An electron held in a thin silicon layer has a choice that an electron in an atom does not. Its two lowest states are standing waves across the layer, whose densities ripple with a period of only 0.3194 nm. They differ in where the crests of the ripple sit. The boundary of the layer favours one position over the other, and the energy gap between the two states is called the **valley splitting**.

We can draw the boundary's influence, the valley coupling, as an arrow. Its length gives the size of the splitting, and its direction records which position of the ripple is favoured. Now let the boundary have a step one atomic layer high, 0.1358 nm. Beyond the step the favoured ripple is shifted by $0.1358/0.3194 = 0.425$ of a period, so the arrow is turned by $0.425\times360^\circ = 153^\circ$.

What does an electron feel if it is carried slowly across? It is spread over many nanometres, so it averages: each terrace contributes an arrow in proportion to the share of the electron lying on it.

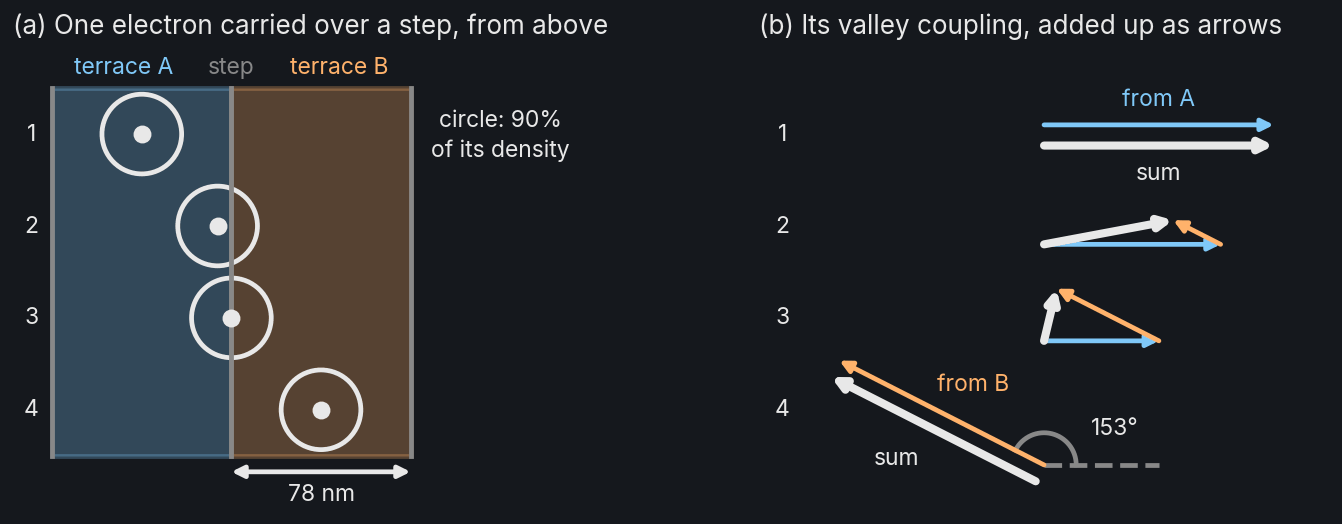

Start in row 1, where the electron lies on terrace A and the white sum has its full length. In row 2 it has begun to cross. The blue arrow, compared with the one in row 1, tells you what share is still on A; the rest has crossed. Now compare the white arrows of the same two rows. The white arrow has lost nearly twice the share that has crossed. Each part of the electron that changes terrace is taken from the blue arrow and also added to an orange one that points almost backwards.

In row 3 the electron is centred on the step, and two arrows of half length nearly cancel. Their sum, as a fraction of the full length, is

$$2\times\tfrac12\times\cos\frac{153^\circ}{2}\approx 0.23 .$$

A splitting of 0.1 meV on the terraces would shrink here to about 0.023 meV. It doesn't vanish, because the turn falls 27° short of a half-turn. This sum assumes a straight step, equally strong coupling on both terraces, and an electron cloud that keeps its shape.

By row 4 the white arrow is as long as at the start. Measuring the splitting at the two ends of the journey would reveal no difference, yet the arrow's direction has changed. Much of that turn happens between rows 2 and 3, while the electron moves by less than the radius of its circle.

This makes the step a delicate place. To stay in its lower state, the electron must shift its ripple to follow the turning arrow, and the arrow turns fastest just where the gap is smallest. An electron carried across too quickly can't keep up, and may arrive on terrace B partly in the upper state.